# Contention limit of a cross-coupled CMOS level shifter

A cross-coupled level shifter converts a logic signal of swing $V_L$ into one of swing $V_H$, for instance between a 0.9 V controller and 5 V display circuitry. At each input edge, an NMOS transistor with the low voltage on its gate has to pull down a node that a fully driven PMOS transistor is holding up. This opposition is called contention. The sizing at which the NMOS wins is derived below in two ways: by integrating the switching transient, and by finding all the DC operating points.

## Circuit, model and result

The shifter has two internal nodes, X and Y, two identical NMOS transistors and two identical PMOS transistors.

| Device | Source | Gate | Drain |
|---|---|---|---|
| N1 | ground | input | X |
| N2 | ground | complement of input | Y |
| P1 | $V_H$ | Y | X |
| P2 | $V_H$ | X | Y |

Before the edge, the input is at 0 and its complement is at $V_L$. N2 holds Y at ground, P1 holds X at $V_H$, and N1 and P2 are off. After the edge, the input is at $V_L$ and its complement is at 0, so N1 is on and N2 is off. The *flipped state* is $V_X=0$, $V_Y=V_H$. The opposite edge poses the same problem with X and Y exchanged.

Currents and the thresholds $V_{tn}$ and $V_{tp}$ are taken as positive magnitudes. The overdrive $V_{ov}$ is $V_{GS}-V_{tn}$ for an NMOS and $V_{SG}-V_{tp}$ for a PMOS. The drain voltage $V_d\ge 0$ is $V_{DS}$ for an NMOS and $V_{SD}$ for a PMOS. The square-law model is

$$
I=\begin{cases}
0, & V_{ov}\le 0 \quad\text{(off)},\\
k\left(V_{ov}V_d-\tfrac12V_d^2\right), & 0\le V_d<V_{ov}\quad\text{(triode)},\\
\tfrac12kV_{ov}^2, & 0<V_{ov}\le V_d\quad\text{(saturated)}.
\end{cases}\tag{1}
$$

Here $k=\mu C_{ox}W/L$ contains the mobility, the gate capacitance per area and the ratio of channel width to length. It is written $k_n$ for the NMOS and $k_p$ for the PMOS. The current (1) is continuous, and it does not decrease when $V_{ov}$ or $V_d$ increases.

The voltages are taken to satisfy

$$
V_L>V_{tn},\qquad V_H>2V_{tp},\qquad V_L-V_{tn}\le V_H-V_{tp}.\tag{2}
$$

**Result.** Under (1) and (2), N1 pulls X from $V_H$ to $V_H-V_{tp}$, where P2 starts to conduct, if and only if

$$
\frac{k_n}{2}(V_L-V_{tn})^2>k_p\left[(V_H-V_{tp})V_{tp}-\frac{V_{tp}^2}{2}\right].\tag{3}
$$

The same inequality decides whether the shifter flips.

Call the left side of (3) $I_n$ and the right side $I_c$, and define the margin $m=I_n/I_c$. Four abbreviations shorten the algebra:

$$
a=V_L-V_{tn},\qquad b=V_H-V_{tp},\qquad c=V_H-2V_{tp},\qquad r=\frac{k_n}{k_p}.
$$

The premises (2) then read $a>0$, $c>0$ and $a\le b$. Since

$$
b^2-c^2=V_{tp}(2V_H-3V_{tp})=\frac{2I_c}{k_p},
$$

inequality (3) is equivalent to

$$
ra^2>b^2-c^2.\tag{4}
$$

Each derivation arrives at this form.

## Route 1: integrating the transient

### The node equation

Give X a constant capacitance $C$ to ground and Y a constant capacitance $C_Y$ to ground. Let both inputs switch as steps at $t=0$. Measure the progress of X by its drop below the supply, $u=V_H-V_X$, which starts at zero.

During the first stage, $0\le u\le V_{tp}$, each transistor stays in one region:

- P2 has a source-gate voltage $u\le V_{tp}$ and carries no current. N2 is off as well, so no charge reaches Y and $V_Y$ stays at 0.
- P1 therefore has overdrive $b$ and drain voltage $u$. It is in the triode region, because $u\le V_{tp}<b$.
- N1 has overdrive $a$ and drain voltage $V_H-u\ge b\ge a$. It is saturated and carries $I_n$.

The difference between the currents of N1 and P1 discharges X:

$$
C\frac{du}{dt}=I_n-k_p\left(bu-\frac{u^2}{2}\right).\tag{5}
$$

Insert $I_n=k_pra^2/2$ and complete the square:

$$
C\frac{du}{dt}=\frac{k_p}{2}\left[(b-u)^2-D\right],\qquad D=b^2-ra^2.
$$

Separating the variables, with $w=b-u$ as the variable of integration, gives the time needed for a drop $u$:

$$
t(u)=\frac{2C}{k_p}\int_{b-u}^{b}\frac{dw}{w^2-D}.\tag{6}
$$

The first stage ends at $u=V_{tp}$, where the lower limit equals $c$. The question is whether this end is reached in a finite time $t_1$. The answer depends on $D$.

### Strong pull-down: $D\le 0$

For $D<0$ put $q=\sqrt{-D}$. The integrand has no pole, and

$$
t_1=\frac{2C}{k_pq}\left(\arctan\frac{b}{q}-\arctan\frac{c}{q}\right).\tag{7}
$$

For $D=0$ the integral gives $t_1=(2C/k_p)(1/c-1/b)$. Both times are finite, since $c>0$.

### Weaker pull-down: $D>0$

Put $s=\sqrt D$, which is less than $b$ because $ra^2>0$. The partial fractions

$$
\frac{1}{w^2-s^2}=\frac{1}{2s}\left(\frac{1}{w-s}-\frac{1}{w+s}\right)
$$

turn (6) into

$$
t(u)=\frac{C}{k_ps}\ln\frac{(b-s)(b-u+s)}{(b+s)(b-u-s)}.\tag{8}
$$

This time grows without bound as $u$ approaches $b-s$. There are two possibilities.

If $s\ge c$, then $b-s\le V_{tp}$, and the divergence comes before or at the end of the first stage. P2 never conducts, and X stalls, approaching

$$
V_{X,\mathrm{stall}}=V_H-(b-s)=V_{tp}+\sqrt{b^2-ra^2}.\tag{9}
$$

If $s<c$, the pole lies outside the range of integration, and $t_1=t(V_{tp})$ is finite.

Taking all cases together, X reaches $V_H-V_{tp}$ in a finite time if and only if $D<c^2$. With $D=b^2-ra^2$ this is $ra^2>b^2-c^2$, which is (4) and hence (3).

### Completion of the flip

Suppose (3) holds. With $V_Y=0$, the net current discharging X is positive for $0\le u\le V_{tp}$. By continuity it remains positive up to $u=V_{tp}+\delta$ for some $\delta>0$. A rise of $V_Y$ lowers the overdrive of P1 and cannot reduce this net current. The drop $u$ therefore passes $V_{tp}+\delta$ in a finite time and cannot return below it.

From then on P2 has an overdrive of at least $\delta$, and N2 draws nothing from Y. As long as $V_Y\le V_H-V_{tp}$, the drain voltage of P2 is at least $V_{tp}$, so its current has a positive lower bound. Y thus reaches $V_H-V_{tp}$ in a finite time, and P1 turns off. N1 then discharges X toward 0 unopposed, while P2 charges Y toward $V_H$. Inequality (3) is sufficient for the whole flip as well as necessary.

### Time and energy near the limit

The definition of the margin gives $b^2-s^2=m(b^2-c^2)$ and $c^2-s^2=(m-1)(b^2-c^2)$. For $0<s<c$, equation (8) at $u=V_{tp}$ becomes

$$
t_1=\frac{C}{k_ps}\ln\left[\frac{m}{m-1}\left(\frac{c+s}{b+s}\right)^2\right].\tag{10}
$$

As $m$ falls to 1, $s$ tends to $c$, and $t_1$ diverges as $\tau\ln[1/(m-1)]$ with $\tau=C/(k_pc)$.

During the first stage N1 carries the charge $I_nt_1$. Of this, $CV_{tp}$ comes from the node capacitance and the rest comes through P1. The energy drawn from the high supply in this stage is therefore

$$
E_1=V_H\left(I_nt_1-CV_{tp}\right),\tag{11}
$$

which diverges together with $t_1$.

## Route 2: finding all DC operating points

This route uses neither time nor capacitance. Hold the gate of N1 at $V_L$ and that of N2 at 0. Then look for every pair $(V_X,V_Y)$ between the rails that satisfies Kirchhoff's current law at both nodes.

### One expression for all regions

Write $(x)_+$ for the larger of $x$ and 0. The three lines of (1) combine into one integral over the channel potential $v$, measured as a magnitude from the source:

$$
I=k\int_0^{V_d}(V_{ov}-v)_+\,dv=\frac{k}{2}\left[(V_{ov})_+^2-(V_{ov}-V_d)_+^2\right].\tag{12}
$$

In the off region both terms vanish. In saturation the second term vanishes. In the triode region both are present, and expanding them returns the middle line of (1). The integral also shows that a transistor carries no current if and only if $V_{ov}\le0$ or $V_d=0$.

### Current law at Y

N2 is off, so P2 must carry no current. Either its drain voltage is zero, which means $V_Y=V_H$, or its overdrive is not positive, which means $V_X\ge b$. Every operating point belongs to one of these two cases.

**Case A: $V_Y=V_H$.** P1 is off, so the current law at X requires zero current in N1. The overdrive of N1 is positive, so its drain voltage must vanish: $V_X=0$. This is the flipped state, and it exists for every sizing.

**Case B: $V_X\ge b$.** The candidates fill the rectangle

$$
b\le V_X\le V_H,\qquad 0\le V_Y\le V_H.
$$

An operating point in this rectangle is a failure state, because X remains high although the input commands it low.

### Current law at X in case B

Throughout the rectangle $V_X\ge b\ge a$, so (12) gives $k_na^2/2$ for N1. P1 has overdrive $b-V_Y$ and drain voltage $V_H-V_X$. Equating the two currents and dividing by $k_p/2$ gives

$$
ra^2=G(V_X,V_Y),\tag{13}
$$

where

$$
G=2\int_0^{V_H-V_X}(b-V_Y-v)_+\,dv=(b-V_Y)_+^2-(V_X-V_{tp}-V_Y)_+^2.
$$

A failure state exists if and only if $ra^2$ is among the values that $G$ takes on the rectangle. The problem has become one of finding the range of a function.

### The range of $G$

The integrand of $G$ is not negative. Lowering $V_X$ lengthens the interval of integration, and lowering $V_Y$ raises the integrand or leaves it unchanged. Neither change can reduce $G$. Its maximum therefore lies at the corner where both voltages are lowest:

$$
G_{\max}=G(b,0)=b^2-(c)_+^2=b^2-c^2.\tag{14}
$$

The last step uses $c>0$. The minimum of $G$ is zero, on the edge $V_X=V_H$. Since $G$ is continuous and the rectangle is connected, the intermediate value theorem shows that $G$ takes every value from 0 to $b^2-c^2$.

A failure state thus exists if and only if $ra^2\le b^2-c^2$. In the opposite case,

$$
ra^2>b^2-c^2,
$$

P1 cannot balance N1 anywhere in the rectangle, and the flipped state is the unique DC operating point. This is again (4), and multiplication by $k_p/2$ gives (3).

Below the limit, the failure state with $V_Y=0$ follows from (13), which reduces to $ra^2=b^2-(V_X-V_{tp})^2$. The root in the rectangle is $V_X=V_{tp}+\sqrt{b^2-ra^2}$. It coincides with the stall voltage (9), so the two routes agree on the state of a failed shifter as well as on the limit.

## Sizing for a 0.9 V controller and a 5 V display supply

Solving (4) for the strength ratio, or for the low supply at a given ratio, gives two design forms:

$$
r>r_c=\frac{V_{tp}(2V_H-3V_{tp})}{(V_L-V_{tn})^2},\qquad
V_L>V_{tn}+\sqrt{\frac{V_{tp}(2V_H-3V_{tp})}{r}}.\tag{15}
$$

The margin is $m=r/r_c$.

Take a model shifter with these assumed parameters:

- thresholds $V_{tn}$ = 0.6 V and $V_{tp}$ = 0.8 V;
- $\mu C_{ox}$ = 100 µA/V² for the NMOS and 40 µA/V² for the PMOS;
- a PMOS aspect ratio $W/L$ = 0.25;
- a node capacitance $C$ = 20 fF.

These values satisfy (2), and the numbers that follow belong to this model. The NMOS overdrive is $a$ = 0.30 V, against a PMOS overdrive of $b$ = 4.2 V. With $k_p$ = 10 µA/V², the current to be exceeded is $I_c$ = 30.4 µA. The critical ratio is $r_c$ = 67.6, so the NMOS needs $W/L$ above 6.76.

The table uses (9) for the stalled cases. For the others it uses (7) or (10), according to the sign of $D$, and (11).

| Margin $m$ | NMOS $W/L$ | Final $V_X$ (V) | $t_1$ (ns) | $E_1$ (fJ) |
|---|---|---|---|---|
| 0.5 | 3.38 | 4.62 | stalls | unbounded |
| 0.9 | 6.08 | 4.29 | stalls | unbounded |
| 1.01 | 6.82 | 0 | 2.59 | 318 |
| 1.1 | 7.43 | 0 | 1.31 | 140 |
| 2 | 13.5 | 0 | 0.369 | 32.3 |
| 4 | 27.0 | 0 | 0.152 | 12.5 |

A stalled shifter draws $I_n$ continuously through P1 and N1. At $m$ = 0.9 it dissipates $V_HI_n$ = 137 µW. Just above the limit, the logarithmic divergence of $t_1$ has the time scale $\tau$ = 0.588 ns. The design with $m$ = 2 flips as long as $V_L$ exceeds 0.812 V.

How much time does contention cost a shifter that does flip? The plot shows $t_1$ against $m-1$ as the NMOS width is varied, with $C$ = 20 fF and the other parameters fixed as above. At large margins $t_1$ approaches the time $CV_{tp}/I_n$ that N1 would need unopposed, while near the limit it follows (10) with $s=c$ and grows by $\tau\ln 10$ = 1.35 ns for each tenfold reduction of $m-1$.

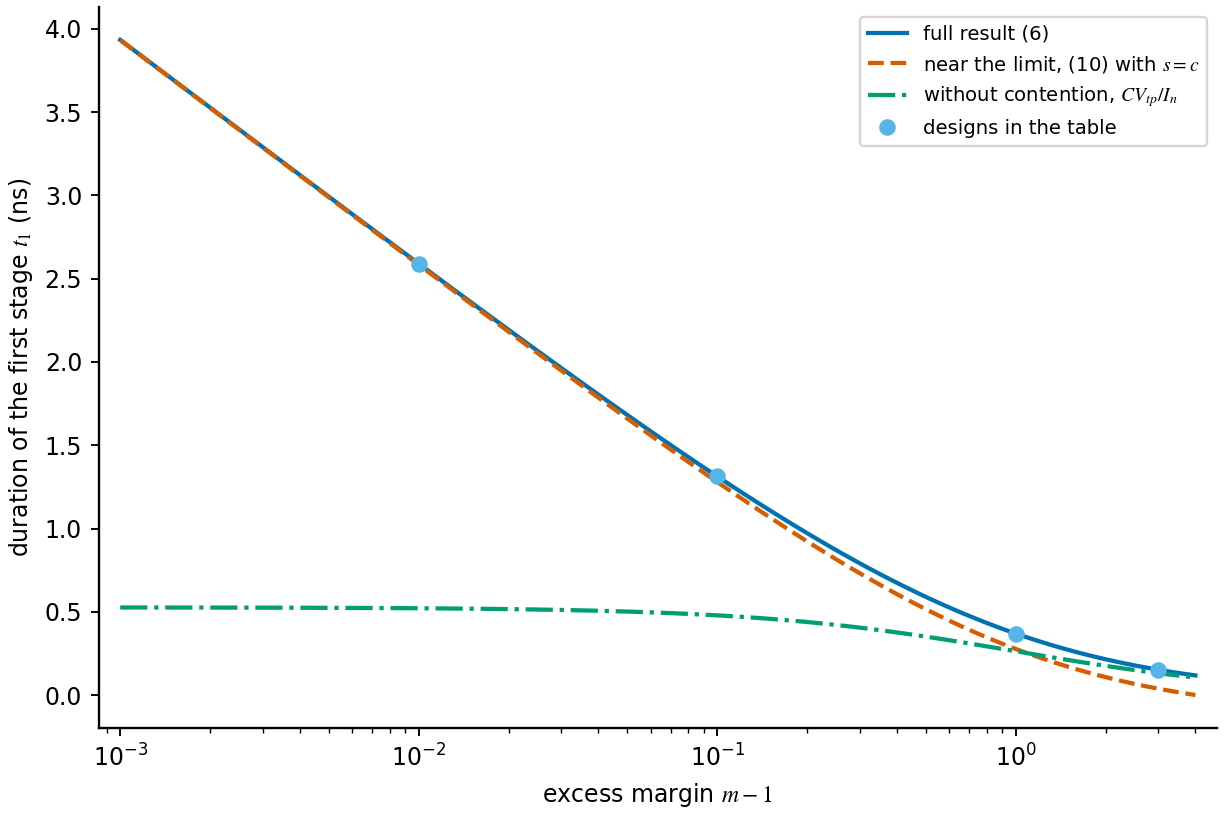

By (15), $r_c$ rises with $V_H$ and $V_{tn}$ and falls with $V_L$. Its dependence on the PMOS threshold is

$$
\frac{\partial r_c}{\partial V_{tp}}=\frac{2(V_H-3V_{tp})}{(V_L-V_{tn})^2}.
$$

For $V_H>3V_{tp}$, a higher PMOS threshold makes the shifter harder to flip: the larger drop needed to turn on P2 outweighs the lower overdrive of P1.

Assume tolerances of ±10 % on each supply and ±50 mV on each threshold. The worst corner then has $V_L$ low and $V_H$, $V_{tn}$ and $V_{tp}$ high. There $r_c$ = 281, which is 4.15 times the nominal value and exceeds the ratio $r$ of every design in the table.

## What each route assumes

### Premises common to both

Both routes use the square law (1) with constant $k_n$, $k_p$ and thresholds. This means no current below threshold, no gate current, and a saturation current independent of drain voltage. The absence of current below threshold makes $V_H-V_{tp}$ a sharp turn-on point for P2 and leaves P2 unopposed by N2.

Both treat the supplies and inputs as ideal voltage sources and put no DC load on X or Y. Both use the inequalities (2). The first turns N1 on, the second keeps P1 in the triode region for drops up to $V_{tp}$ when its gate is grounded, and the third keeps N1 saturated over the same interval.

### Further premises of Route 1

Route 1 assumes the initial state $V_X=V_H$, $V_Y=0$ and simultaneous steps on the two inputs. The transistor currents follow (1) at each instant. The capacitances are constant and connect the nodes to ground, with none between X and Y or from an input to a node. These premises keep Y at 0 during the first stage and reduce the problem to the single equation (5).

In return, Route 1 gives the time $t_1$, the energy $E_1$ and a proof that the flip completes. The capacitance $C$ multiplies every time in (6), so it sets the speed and drops out of the limit.

### Further premises of Route 2

Route 2 assumes a steady state with both node voltages between the rails. It needs no capacitances, initial state or input waveform. It does not assume that P1 is fully on: $V_Y=0$ emerges in (14) as the condition under which P1 is hardest to overcome.

Its conclusion concerns which states exist. When (3) holds, a circuit that comes to rest must be in the flipped state. When (3) fails, the flipped state and the failure states coexist, and the DC equations do not select among them. Route 1 supplies that selection for a step input: starting from $V_X=V_H$ and $V_Y=0$, the shifter stalls at the voltage (9) when (3) fails and flips when it holds.